# Appendix: Mutual intensity at the mask for a disc source in Köhler illumination

## Premises and conventions

Light is described by a scalar amplitude $U$ at one wavelength $\lambda$, with time factor $e^{-i\omega t}$, in a medium of refractive index 1. Angle brackets denote the average over the fluctuations of the source, and the intensity is $\langle|U|^2\rangle$. The results below rest on three further premises.

1. The illumination is of the Köhler type: the source lies in the front focal plane of an ideal condenser, so that each source point sends one plane wave across the mask region considered.
2. Different source points are mutually uncorrelated.
3. The projection lens has the wafer-side numerical aperture $\mathrm{NA}$, reduces by the factor $M$ and obeys the sine condition. Its numerical aperture on the mask side is then $\mathrm{NA}/M$.

A mask point with physical position $\mathbf R$ is labelled by the wafer-scale coordinate $\mathbf r=\mathbf R/M$. The wafer axes are oriented so that its geometrical image lies at $\mathbf r$. The mutual intensity and the complex degree of coherence of the light incident on the mask are defined as

$$
\Gamma(\mathbf r_1,\mathbf r_2)=\langle U(\mathbf r_1)\,U^*(\mathbf r_2)\rangle,\qquad
\mu=\frac{\Gamma(\mathbf r_1,\mathbf r_2)}{\sqrt{\Gamma(\mathbf r_1,\mathbf r_1)\,\Gamma(\mathbf r_2,\mathbf r_2)}} .
$$

The symbol $J_n$ denotes the Bessel function of the first kind of order $n$, and $j_{n,1}$ its first positive zero.

## Problem 1. The wave from one source point

A circular source centred on the axis fills a cone of half-angle $\theta_c$ at the mask. The coherence factor $\sigma$ is the ratio of $\sin\theta_c$ to the mask-side numerical aperture of the projection lens. Write the wave from one source point in wafer-scale coordinates, and find the region that the source occupies when directions are measured in units of the lens aperture.

**Solution.** A plane wave with transverse direction cosines $\mathbf p=(p_x,p_y)$ has the amplitude $a\exp(2\pi i\,\mathbf p\cdot\mathbf R/\lambda)$ in the mask plane. Introduce the normalised source coordinate

$$
\mathbf s=\frac{\mathbf p}{\mathrm{NA}/M},
$$

for which the rim of the lens pupil is $|\mathbf s|=1$. The reduction factor cancels in the phase, since $\mathbf p\cdot\mathbf R=(\mathrm{NA}/M)\,\mathbf s\cdot M\mathbf r=\mathrm{NA}\,\mathbf s\cdot\mathbf r$. The wave is therefore

$$
U_{\mathbf s}(\mathbf r)=a(\mathbf s)\,e^{i\kappa\,\mathbf s\cdot\mathbf r},\qquad \kappa=\frac{2\pi\,\mathrm{NA}}{\lambda}. \tag{1}
$$

The source directions satisfy $|\mathbf p|\le\sin\theta_c=\sigma\,\mathrm{NA}/M$, so the source is the disc $|\mathbf s|\le\sigma$.

## Problem 2. Superposition of uncorrelated source points

Let $S(\mathbf s)\,\mathrm d^2s$ be the intensity that the source element $\mathrm d^2s$ delivers to the mask. Find $\Gamma$ and $\mu$ for an arbitrary distribution $S\ge0$ of finite, nonzero total intensity.

**Solution.** The total amplitude is the sum of the waves (1),

$$
U(\mathbf r)=\int a(\mathbf s)\,e^{i\kappa\,\mathbf s\cdot\mathbf r}\,\mathrm d^2s ,
$$

and premise 2 takes the form $\langle a(\mathbf s)\,a^*(\mathbf s')\rangle=S(\mathbf s)\,\delta(\mathbf s-\mathbf s')$. The definition of the mutual intensity gives

$$
\Gamma=\iint\langle a(\mathbf s)\,a^*(\mathbf s')\rangle\,
e^{i\kappa(\mathbf s\cdot\mathbf r_1-\mathbf s'\cdot\mathbf r_2)}\,\mathrm d^2s\,\mathrm d^2s' .
$$

The delta function removes the integral over $\mathbf s'$. With the separation $\boldsymbol\Delta=\mathbf r_1-\mathbf r_2$,

$$
\Gamma(\boldsymbol\Delta)=\int S(\mathbf s)\,e^{i\kappa\,\mathbf s\cdot\boldsymbol\Delta}\,\mathrm d^2s . \tag{2}
$$

Setting $\boldsymbol\Delta=0$ shows that every mask point receives the same intensity $I_0=\int S\,\mathrm d^2s$, whatever the shape of the source. Hence

$$
\mu(\boldsymbol\Delta)=\frac{1}{I_0}\int S(\mathbf s)\,e^{i\kappa\,\mathbf s\cdot\boldsymbol\Delta}\,\mathrm d^2s . \tag{3}
$$

This is the van Cittert–Zernike theorem for Köhler illumination: the degree of coherence is the normalised Fourier transform of the source distribution. Because $S\ge0$, the triangle inequality gives $|\mu|\le1$. If $S(-\mathbf s)=S(\mathbf s)$, the sine part of the exponential integrates to zero and $\mu$ is real.

## Problem 3. The uniform disc

Evaluate the mutual intensity for a source that is uniform in the coordinate $\mathbf s$, with $S=I_0/(\pi\sigma^2)$ for $|\mathbf s|\le\sigma$ and $S=0$ outside.

**Solution.** Put $d=|\boldsymbol\Delta|$ and use polar coordinates $(s,\psi)$ in the source, with $\psi$ measured from the direction of $\boldsymbol\Delta$. Equation (3) becomes

$$
\mu=\frac{1}{\pi\sigma^2}\int_0^\sigma s\,\mathrm ds\int_0^{2\pi}e^{i\kappa ds\cos\psi}\,\mathrm d\psi .
$$

Bessel's integral, $\int_0^{2\pi}e^{it\cos\psi}\,\mathrm d\psi=2\pi J_0(t)$, performs the angular integration. With $t=\kappa d\,s$ and $v=\kappa\sigma d$, what remains is

$$
\mu=\frac{2}{\sigma^2}\int_0^\sigma J_0(\kappa d\,s)\,s\,\mathrm ds=\frac{2}{v^2}\int_0^v J_0(t)\,t\,\mathrm dt .
$$

Since $(tJ_1)'=tJ_0$, the last integral equals $vJ_1(v)$. The result is

$$
\boxed{\;\Gamma=I_0\,\mu,\qquad \mu(d)=\frac{2J_1(v)}{v},\qquad v=\frac{2\pi\sigma\,\mathrm{NA}\,d}{\lambda}\;} \tag{4}
$$

Here $d$ is the wafer-scale separation. In terms of the physical separation $D=Md$ on the mask, the same argument reads $v=2\pi D\sin\theta_c/\lambda$.

## Problem 4. The extent of the coherent region

Find the behaviour of (4) at small separation, its first zero and its first minimum. Then calculate the coherence area, defined as $A_c=\int|\mu|^2\,\mathrm d^2\Delta$.

**Solution.** The series $J_1(v)=v/2-v^3/16+\dots$ gives $\mu=1-v^2/8+\dots$. At fixed $d$, therefore, $\mu\to1$ as $\sigma\to0$: an axial point source illuminates the mask coherently.

The identity $(J_1/v)'=-J_2/v$ gives

$$
\frac{\mathrm d\mu}{\mathrm dv}=-\frac{2J_2(v)}{v},
$$

so $\mu$ falls monotonically until $v$ reaches $j_{2,1}$ = 5.136. On the way it passes through zero at $j_{1,1}$ = 3.832. The degree of coherence thus first vanishes at

$$
d_0=\frac{j_{1,1}}{2\pi}\,\frac{\lambda}{\sigma\,\mathrm{NA}}, \tag{5}
$$

where the coefficient $j_{1,1}/2\pi$ is 0.610. Just beyond $d_0$ the two amplitudes are anticorrelated, and the first minimum, at $d_{\min}=(j_{2,1}/j_{1,1})\,d_0$, has the value $\mu$ = −0.132.

For the area, the relations $J_0'=-J_1$ and $J_1'=J_0-J_1/v$ combine to give $(J_0^2+J_1^2)'=-2J_1^2/v$. The contribution from separations with arguments up to $v$ is then

$$
A(v)=\frac{2\pi}{(\kappa\sigma)^2}\int_0^v\frac{4J_1^2(t)}{t}\,\mathrm dt
=\frac{4\pi}{(\kappa\sigma)^2}\left[1-J_0^2(v)-J_1^2(v)\right].
$$

Both Bessel functions tend to zero as $v\to\infty$, which leaves

$$
A_c=\frac{4\pi}{(\kappa\sigma)^2}=\frac{\lambda^2}{\pi\sigma^2\,\mathrm{NA}^2}. \tag{6}
$$

Separations below $d_0$ contribute the fraction $1-J_0^2(j_{1,1})$ = 0.838 of this area.

## Problem 5. The image of two small openings

A thin opaque mask has two equal point-like openings at $\mathbf r_1$ and $\mathbf r_2$, a distance $d$ apart. The second adds a phase $\varphi$ to the transmitted light. Take the imaging to be shift-invariant, in focus and free of aberrations, with a uniformly transmitting circular pupil. Find the image intensity under the disc source, and its value midway between the two geometrical images.

**Solution.** The amplitude response to one opening is the Fourier transform of the pupil $|\mathbf s|\le1$. Normalised to 1 at its centre, it is the integral of Problem 3 with $\sigma$ replaced by 1:

$$
h(r)=\frac1\pi\int_{|\mathbf s|\le1}e^{i\kappa\,\mathbf s\cdot\mathbf r}\,\mathrm d^2s=\frac{2J_1(\kappa r)}{\kappa r}. \tag{7}
$$

Its first zero defines the Rayleigh distance $d_R=j_{1,1}/\kappa$. Comparison with (4) and (5) shows that

$$
\mu(d)=h(\sigma d),\qquad d_0=\frac{d_R}{\sigma}. \tag{8}
$$

For $\sigma<1$ the first zero of the coherence therefore lies beyond the Rayleigh distance.

Write $h_n=h(|\mathbf r-\mathbf r_n|)$ for $n=1,2$. The image amplitude is proportional to $U(\mathbf r_1)\,h_1+e^{i\varphi}U(\mathbf r_2)\,h_2$. In its averaged squared modulus the cross term is $2h_1h_2\,\mathrm{Re}\,(e^{-i\varphi}\Gamma)$, and $\Gamma=I_0\mu$ is real. In units of the peak intensity from a single opening,

$$
I(\mathbf r)=h_1^2+h_2^2+2\mu(d)\,h_1h_2\cos\varphi . \tag{9}
$$

At the midpoint $h_1=h_2=h(d/2)$, so that

$$
I_{\mathrm{mid}}=2h^2(d/2)\,\bigl[1+\mu(d)\cos\varphi\bigr]. \tag{10}
$$

The prefactor $2h^2(d/2)$ is the sum of the two separate intensities. Interference multiplies it by $1+\mu$ for openings in phase and by $1-\mu$ for openings in opposite phase. At $d=d_0$ the cross term in (9) vanishes across the whole image, and the intensities add for every $\varphi$.

## Problem 6. An i-line stepper

A stepper works at $\lambda$ = 365 nm with $\mathrm{NA}$ = 0.6 and $\sigma$ = 0.5. Its reduction factor is assumed to be $M$ = 5; this value enters the mask-side quantities and cancels from the wafer-scale ones.

(a) Find the illumination half-angle, the first zero and first minimum of the coherence, and the coherence area.

(b) Tabulate $\mu$ and the midpoint factors for separations of 200, 400, 600 and 1000 nm.

(c) For two openings at the Rayleigh distance, compare the midpoint intensity with the intensity at the geometrical image points.

**Solution.** (a) The illumination cone has $\sin\theta_c=\sigma\,\mathrm{NA}/M$ = 0.060, so $\theta_c$ = 3.44°. By (5), the degree of coherence first vanishes at the wafer-scale separation

$d_0$ = **742 nm**,

which for the assumed reduction is $Md_0$ = 3.71 µm on the mask. The first minimum lies at $d_{\min}$ = 994 nm. Equation (6) gives $A_c$ = 0.471 µm² at wafer scale.

(b) Equations (4) and (10) give the following values.

| $d$ (nm) | $Md$ (µm) | $v$ | $\mu$ | In phase, $1+\mu$ | Opposite phase, $1-\mu$ |
|---|---|---|---|---|---|
| 200 | 1.0 | 1.03 | 0.872 | 1.872 | 0.128 |
| 400 | 2.0 | 2.07 | 0.553 | 1.553 | 0.447 |
| 600 | 3.0 | 3.10 | 0.195 | 1.195 | 0.805 |
| 1000 | 5.0 | 5.16 | -0.132 | 0.868 | 1.132 |

In the first three rows $d<d_0$ and $\mu$ is positive, so a phase difference of $\pi$ darkens the midpoint. In the last row $\mu$ is negative, and the same phase difference brightens it.

Compared with the stepper's source, $\sigma$ = 0.5, a disc of half the radius keeps the light coherent over twice the distance, and one of twice the radius over only half. The figure shows $\mu(d)$ from (4) for these three sources at $\lambda$ = 365 nm and $\mathrm{NA}$ = 0.6, with the tabulated values as points. The first zero, at $d_0$ = 742 nm for the stepper, moves in to the Rayleigh distance $d_R$ when the source fills the pupil, $\sigma=1$.

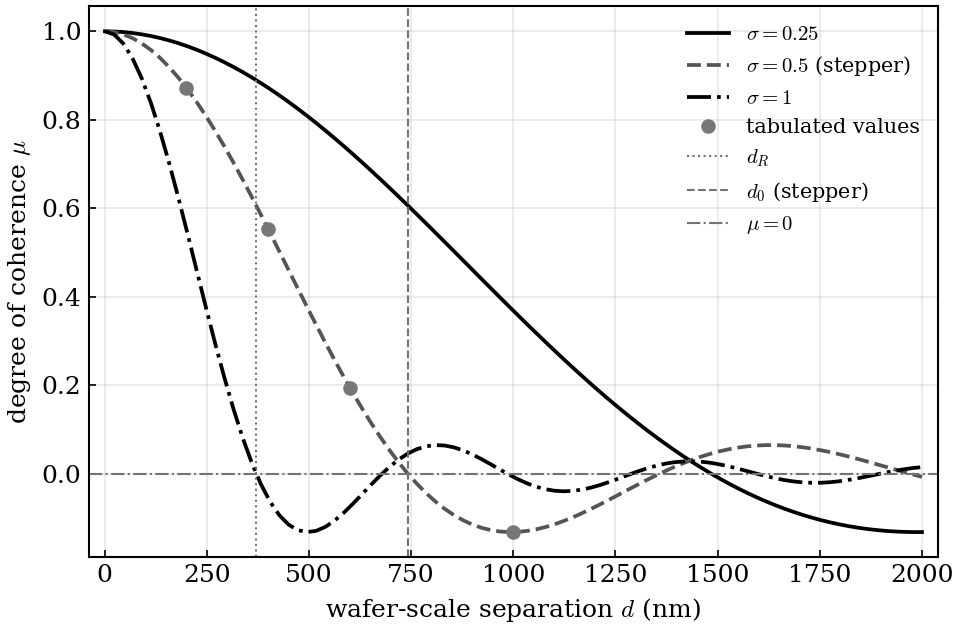

(c) The Rayleigh distance is $d_R$ = 371 nm. At this separation $v=\sigma j_{1,1}$ = 1.92, and (4) gives $\mu$ = 0.606. Each geometrical image point lies on the first zero of the response to the other opening, so (9) gives $I=1$ there for every $\varphi$.

At the midpoint the two separate intensities sum to $2h^2(d_R/2)$ = 0.735, which is below 1. With the coherence supplied by the disc source, (10) gives $I_{\mathrm{mid}}$ = 1.18 for $\varphi=0$ and $I_{\mathrm{mid}}$ = 0.289 for $\varphi=\pi$. In this stepper, two in-phase openings at the Rayleigh distance therefore produce a midpoint brighter than their geometrical image points, whereas openings in opposite phase produce a midpoint darker than uncorrelated illumination would give.